Density and axial stiffness of a cubic framework film after doubling of the cell edge

PROBLEM

A low-permittivity film is modelled as a simple cubic framework. Straight struts of square cross-section run along the three cube axes and meet at the nodes, where they form one continuous solid. The pores are empty. One cube axis is normal to the film.

Framework 1 has cell edge a₁ = 2 nm and strut width t = 0.4 nm. In framework 2 a longer linker doubles the cell edge, a₂ = 2a₁ = 4 nm, while the strut width and the strut material stay the same.

The strut material is a linear elastic, isotropic continuum with assumed density ρₛ = 1.5 g/cm³, assumed Young's modulus Eₛ = 20 GPa and an assumed Poisson's ratio of zero. A compressive stress σ = 1 MPa, taken per total film area, acts along the film normal. The film is free to move sideways, and strains are small. Compressive stresses and strains are counted as positive.

Find for both frameworks:
(a) the solid fraction φ and the film density ρ;
(b) the axial modulus E in the slender-strut approximation, with rigorous lower and upper bounds;
(c) the axial strain ε and the mean stress in the struts parallel to the load;
(d) the factors by which the doubling changes ρ, E and E/ρ.

SOLUTION

Formulas

Let r = t/a, with 0 < r < 1. The modulus E is the ratio of σ to the mean axial strain of the film.

Solid fraction: φ = 3r² − 2r³
Density: ρ = ρₛφ
Slender-strut modulus: E ≈ Eₛr²
Bounds: Eₛr² ≤ E ≤ E⁺, where E⁺ = Eₛ / [(1 − r)/r² + 1/(2 − r)]
Mean stress in the axial struts: σₛ = σ/r²

Proof of the solid fraction

Place the origin of a cubic cell so that the strut along x fills 0 ≤ y < t, 0 ≤ z < t, and likewise for the other two axes. A point is then solid if at least two of its three coordinates lie between 0 and t. Each coordinate does so over a fraction r of the cell edge. Exactly two coordinates do so in a volume fraction 3r²(1 − r), and all three in a fraction r³. The sum is

φ = 3r²(1 − r) + r³ = 3r² − 2r³.

Since the pores are empty, ρ = ρₛφ.

Proof of the strut stress

A plane normal to the load and between two node layers cuts one strut of area t² per cell area a². Force balance gives σₛt² = σa², hence σₛ = σ/r².

Proof of the lower bound

By the theorem of minimum complementary energy, the true complementary energy of a cell, σ²a³/(2E), does not exceed that of any stress field in equilibrium with the load. Take the uniaxial stress σa²/t² in the axial struts, continued straight through the nodes, and zero stress elsewhere. This field leaves the side faces of the axial struts free of traction, so it is in equilibrium. Its energy is that of a volume t²a:

σ²a³/(2E) ≤ (σa²/t²)² t²a/(2Eₛ) = σ²a⁵/(2Eₛt²).

Therefore E ≥ Eₛt²/a² = Eₛr².

Proof of the upper bound

By the theorem of minimum potential energy, the true strain energy of a cell at mean axial strain ε, Eε²a³/2, does not exceed that of any continuous displacement field with the same mean axial strain. Take an axial displacement that depends on z alone, and no sideways displacement. The cell then consists of two layers:

– a node layer of thickness t and solid area 2at − t², with strain ε₁;
– a strut layer of thickness a − t and solid area t², with strain ε₂.

The mean strain requires tε₁ + (a − t)ε₂ = aε. With Poisson's ratio zero, the energy is

U = (Eₛ/2)[(2at − t²)tε₁² + t²(a − t)ε₂²].

Its minimum under this condition occurs when both layers carry the same force F = Eₛ(2at − t²)ε₁ = Eₛt²ε₂. The layers thus act as springs in series, and

aε = (F/Eₛ)[t/(2at − t²) + (a − t)/t²].

The minimum energy is Faε/2. Setting it equal to E⁺ε²a³/2 gives E⁺ = F/(a²ε), so

Eₛ/E⁺ = a[t/(2at − t²) + (a − t)/t²] = 1/(2 − r) + (1 − r)/r².

Slender limit

The ratio of the bounds is

E⁺/(Eₛr²) = (2 − r)/(2 − 3r + 2r²),

which tends to 1 as r → 0. The bounds therefore close on E = Eₛr², which proves the slender-strut formula. Division by Eₛφ gives

Eₛr²/(Eₛφ) = 1/(3 − 2r) → 1/3.

In the slender limit the modulus is one third of Eₛφ: one strut direction out of three carries the load.

The plot below shows the two bounds on E, each divided by Eₛφ, against r = t/a for a Poisson's ratio of zero. Both curves start from 1/3 at r = 0 and rise with r, while the gap between them widens. The vertical lines mark the two frameworks: doubling the cell edge moves the film to the left, towards the slender limit.

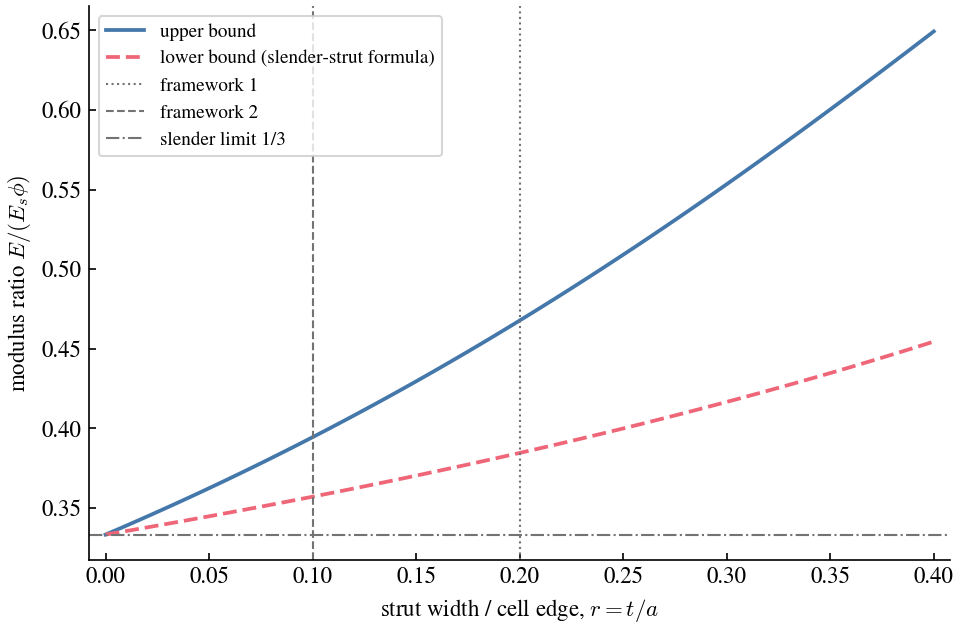

(a) Solid fraction and density

r₁ = (0.4 nm)/(2 nm) = 0.200
r₂ = (0.4 nm)/(4 nm) = 0.100

φ₁ = 3(0.200)² − 2(0.200)³ = 0.104
φ₂ = 3(0.100)² − 2(0.100)³ = 0.0280

ρ₁ = (1.5 g/cm³)(0.104) = 0.156 g/cm³
ρ₂ = (1.5 g/cm³)(0.0280) = 0.0420 g/cm³

(b) Axial modulus

E₁ ≈ (20 GPa)(0.200)² = 0.800 GPa
E₂ ≈ (20 GPa)(0.100)² = 0.200 GPa

These values are also the lower bounds. The upper bounds are

E₁⁺ = (20 GPa)/[(1 − 0.200)/(0.200)² + 1/(2 − 0.200)] = 0.973 GPa
E₂⁺ = (20 GPa)/[(1 − 0.100)/(0.100)² + 1/(2 − 0.100)] = 0.221 GPa

The upper bound lies above the lower one by 21.6 % in framework 1 and by 10.5 % in framework 2.

(c) Strain and strut stress

With the slender-strut modulus, ε = σ/E:

ε₁ = (1 MPa)/(800 MPa) = 0.125 %
ε₂ = (1 MPa)/(200 MPa) = 0.500 %

Because E is at least Eₛr², these strains are upper bounds. The corresponding lower bounds, σ/E⁺, are 0.103 % and 0.453 %.

The mean stresses in the axial struts are

σₛ₁ = (1 MPa)/(0.200)² = 25 MPa
σₛ₂ = (1 MPa)/(0.100)² = 100 MPa

(d) Effect of the doubling

Replacing r₁ by r₁/2 in the formulas gives

ρ₂/ρ₁ = (3 − r₁)/[4(3 − 2r₁)] = 0.269
E₂/E₁ = 1/4 (slender-strut formula)
(E₂/ρ₂)/(E₁/ρ₁) = (3 − 2r₁)/(3 − r₁) = 0.929

The density falls by a factor smaller than four, because the struts of framework 1 share a larger part of their volume at the nodes. In the slender-strut formula the modulus falls by exactly four, so the modulus per density also falls. The mean stress in the axial struts rises by a factor of four at the same film stress.

RESULT

For the model with the assumed ρₛ and Eₛ, doubling the cell edge changes the density from 0.156 to 0.0420 g/cm³ and the slender-strut axial modulus from 0.800 to 0.200 GPa.